# Barrier and geometry from the inversion splittings of ND₃ and NH₃

## Problem

The umbrella motion of ND₃ and NH₃ is modelled by

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V(x),\qquad V(x)=V_0\left(1-\frac{x^2}{a^2}\right)^2,$$

where $x$ is the signed distance of the nitrogen atom from the plane of the hydrogen atoms. Assume the same $V_0$ and $a$ for both molecules and a rigid hydrogen triangle, so that the reduced mass is $m_X=3M_XM_N/(3M_X+M_N)$ for $X=\mathrm{H},\mathrm{D}$. The atomic masses $M_H$, $M_D$ and $M_N$ are 1.00783, 2.01410 and 14.00307 amu, taken as free of error.

The following splittings $\Delta$ of the lowest doublet are made for the exercise, and the parameters inferred from them are the model's. Each has an independent relative standard deviation $u$ of 1 %.

| Molecule | $\Delta/hc$ (cm⁻¹) |
|---|---|
| NH₃ | 0.812 |
| ND₃ | 0.0436 |

(a) Derive the splitting to leading semiclassical order. (b) Infer $V_0$, $a$ and the harmonic frequency of ND₃. (c) Propagate the data errors. (d) Check the inferred potential by diagonalisation and correct it.

## Solution

### (a) The splitting

Define $\omega^2=V''(a)/m$, $p(x)=\sqrt{2mV}$ and the instanton action $S=\int_{-a}^{a}p\,dx$. The premise is $s=S/\hbar\gg1$. For a symmetric double well, Herring's formula gives $\Delta=(2\hbar^2/m)\,\psi(0)\psi'(0)$, where $\psi$ is the normalised state localised at $+a$. For $0\le x\le a$ write

$$\psi=\left(\frac{m\omega}{\pi\hbar}\right)^{1/4}f(x)\exp\left(-\frac1\hbar\int_x^a p\,dx'\right),$$

with $f(a)=1$, so that $\psi$ joins the harmonic ground state. At energy $\hbar\omega/2$, the terms of first order in $\hbar$ in the Schrödinger equation require $f'/f=-(p'+m\omega)/2p$. Integration, with $p\to m\omega(a-x)$ near the minimum, gives

$$f(0)^2=\frac{m\omega a}{p(0)}\,e^{A},\qquad A=\int_0^a\left[\frac{m\omega}{p}-\frac1{a-x}\right]dx.$$

To leading order $\psi'(0)=p(0)\psi(0)/\hbar$, so

$$\Delta=2\hbar\omega\sqrt{\frac{m\omega a^2}{\pi\hbar}}\;e^{A}e^{-S/\hbar}.$$

For the quartic well, $\omega^2=8V_0/ma^2$ and $p=m\omega(a^2-x^2)/2a$. The integrand of $A$ reduces to $1/(a+x)$, so $A=\ln2$. The action is

$$S=\frac{4a}{3}\sqrt{2mV_0}=\frac23m\omega a^2=\frac{16V_0}{3\omega},\tag{1}$$

and therefore

$$\Delta=2\hbar\omega\sqrt{\frac{6s}{\pi}}\;e^{-s}.\tag{2}$$

### (b) Inversion

On a common potential, $s\propto m^{1/2}$ and $\omega\propto m^{-1/2}$. With $\rho=\sqrt{m_H/m_D}$, this means $s_H=\rho s_D$ and $\omega_H=\omega_D/\rho$. The frequency cancels from the ratio of the splittings:

$$\frac{\Delta_H}{\Delta_D}=\rho^{-1/2}e^{(1-\rho)s_D}.$$

The logarithm of this equation is linear in $s_D$, so the solution is unique. With $\kappa=1/(1-\rho)$, equations (1) and (2) then yield

$$s_D=\kappa\left[\ln\frac{\Delta_H}{\Delta_D}+\frac12\ln\rho\right],\qquad \hbar\omega_D=\frac{\Delta_D\,e^{s_D}}{2\sqrt{6s_D/\pi}},\tag{3}$$

$$V_0=\frac{3}{16}s_D\hbar\omega_D,\qquad a=\sqrt{\frac{3\hbar s_D}{2m_D\omega_D}}.\tag{4}$$

The reduced masses are $m_H$ = 2.487 amu and $m_D$ = 4.221 amu, giving $\rho$ = 0.7675 and $\kappa$ = 4.30. The data give $s_D$ = 12.01, $s_H$ = 9.22 and

**$\hbar\omega_D/hc$ = 749 cm⁻¹, $V_0/hc$ = 1690 cm⁻¹, $a$ = 0.438 Å.**

### (c) Propagation of errors

Let $\epsilon_X=\delta\Delta_X/\Delta_X$ and work to first order in these errors. Differentiating (3) and (4) gives

$$\delta s_D=\kappa(\epsilon_H-\epsilon_D),\qquad \frac{\delta\omega_D}{\omega_D}=\epsilon_D+\left(1-\frac1{2s_D}\right)\delta s_D,$$

$$\frac{\delta V_0}{V_0}=\epsilon_D+\left(1+\frac1{2s_D}\right)\delta s_D,\qquad \frac{\delta a}{a}=-\frac{\epsilon_D}{2}-\frac12\left(1-\frac3{2s_D}\right)\delta s_D.$$

Each parameter $q$ thus obeys $\delta q/q=c_H\epsilon_H+c_D\epsilon_D$. For independent errors its relative standard deviation is $u\sqrt{c_H^2+c_D^2}$.

| $q$ | $c_H$ | $c_D$ | Relative standard deviation (%) |
|---|---|---|---|
| $s_D$ | 0.358 | −0.358 | 0.51 |
| $\omega_D$ | 4.12 | −3.12 | 5.2 |
| $V_0$ | 4.48 | −3.48 | 5.7 |
| $a$ | −1.88 | 1.38 | 2.3 |

The frequency and the barrier have larger relative errors than the data, because the absolute error of $s_D$ enters them through $e^{s_D}$. The correlation coefficient of $V_0$ and $a$ is the cosine of the angle between their vectors $(c_H,c_D)$, namely −0.9996. Their errors therefore largely cancel in the product $a\sqrt{V_0}$, which by (1) is proportional to $s_D$.

A common calibration error, $\epsilon_H=\epsilon_D=\epsilon$, leaves $s_D$ unchanged. It changes $V_0$ by the fraction $\epsilon$ and $a$ by $-\epsilon/2$.

### (d) Check and correction

With $y=x/a$, equation (1) turns the Hamiltonian into

$$\frac{H}{\hbar\omega}=-\frac1{3s}\frac{d^2}{dy^2}+\frac{3s}{16}(1-y^2)^2.$$

The ratio $\eta$ of its lowest splitting to the value (2) is therefore a function of $s$. Diagonalisation in a basis of sinc functions spaced by 0.1 on $|y|\le2$ gives $\eta_H$ = 0.884 and $\eta_D$ = 0.913 at the actions found in (b). The potential of (b) thus gives splittings below the data.

To correct it, insert $\Delta_X/\eta_X$ in place of $\Delta_X$ in (3) and (4). This gives $s_D$ = 12.15 and

**$\hbar\omega_D/hc$ = 938 cm⁻¹, $V_0/hc$ = 2140 cm⁻¹, $a$ = 0.394 Å.**

Diagonalisation with these parameters reproduces the NH₃ splitting to 0.17 % and the ND₃ splitting to 0.12 %, both within $u$. The correction raises the barrier by 27 %, which is 4.7 times the standard deviation found in (c). For these data, the leading-order truncation in (2) shifts the inferred barrier by more than the data errors do.

The top of the corrected potential $V(x)$, at 2140 cm⁻¹, stands well above the leading-order curve of (b) and the two curves that flank it. These two show the data errors of (c), with $V_0$ changed by ±5.7 % and $a$ by ∓2.3 %, in opposite senses because of their negative correlation. The correction also moves the minima inwards, from $|x|$ = 0.438 Å to 0.394 Å, again by more than the data errors do.

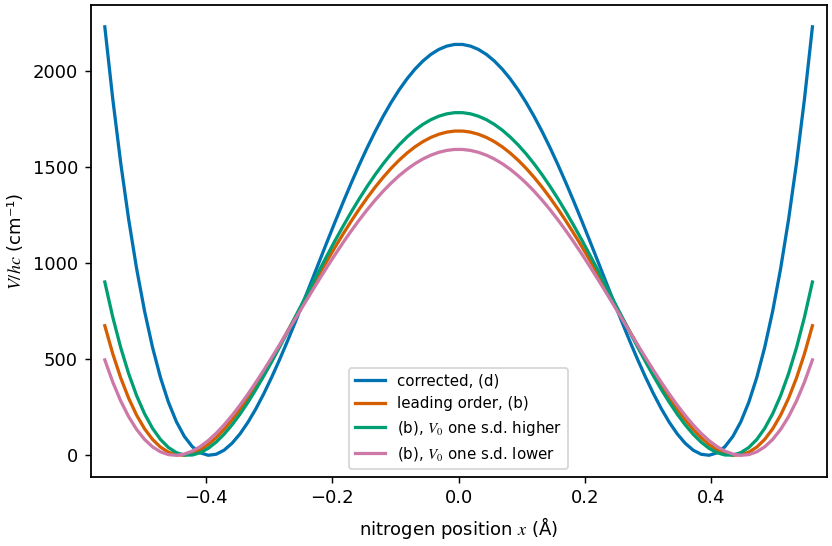

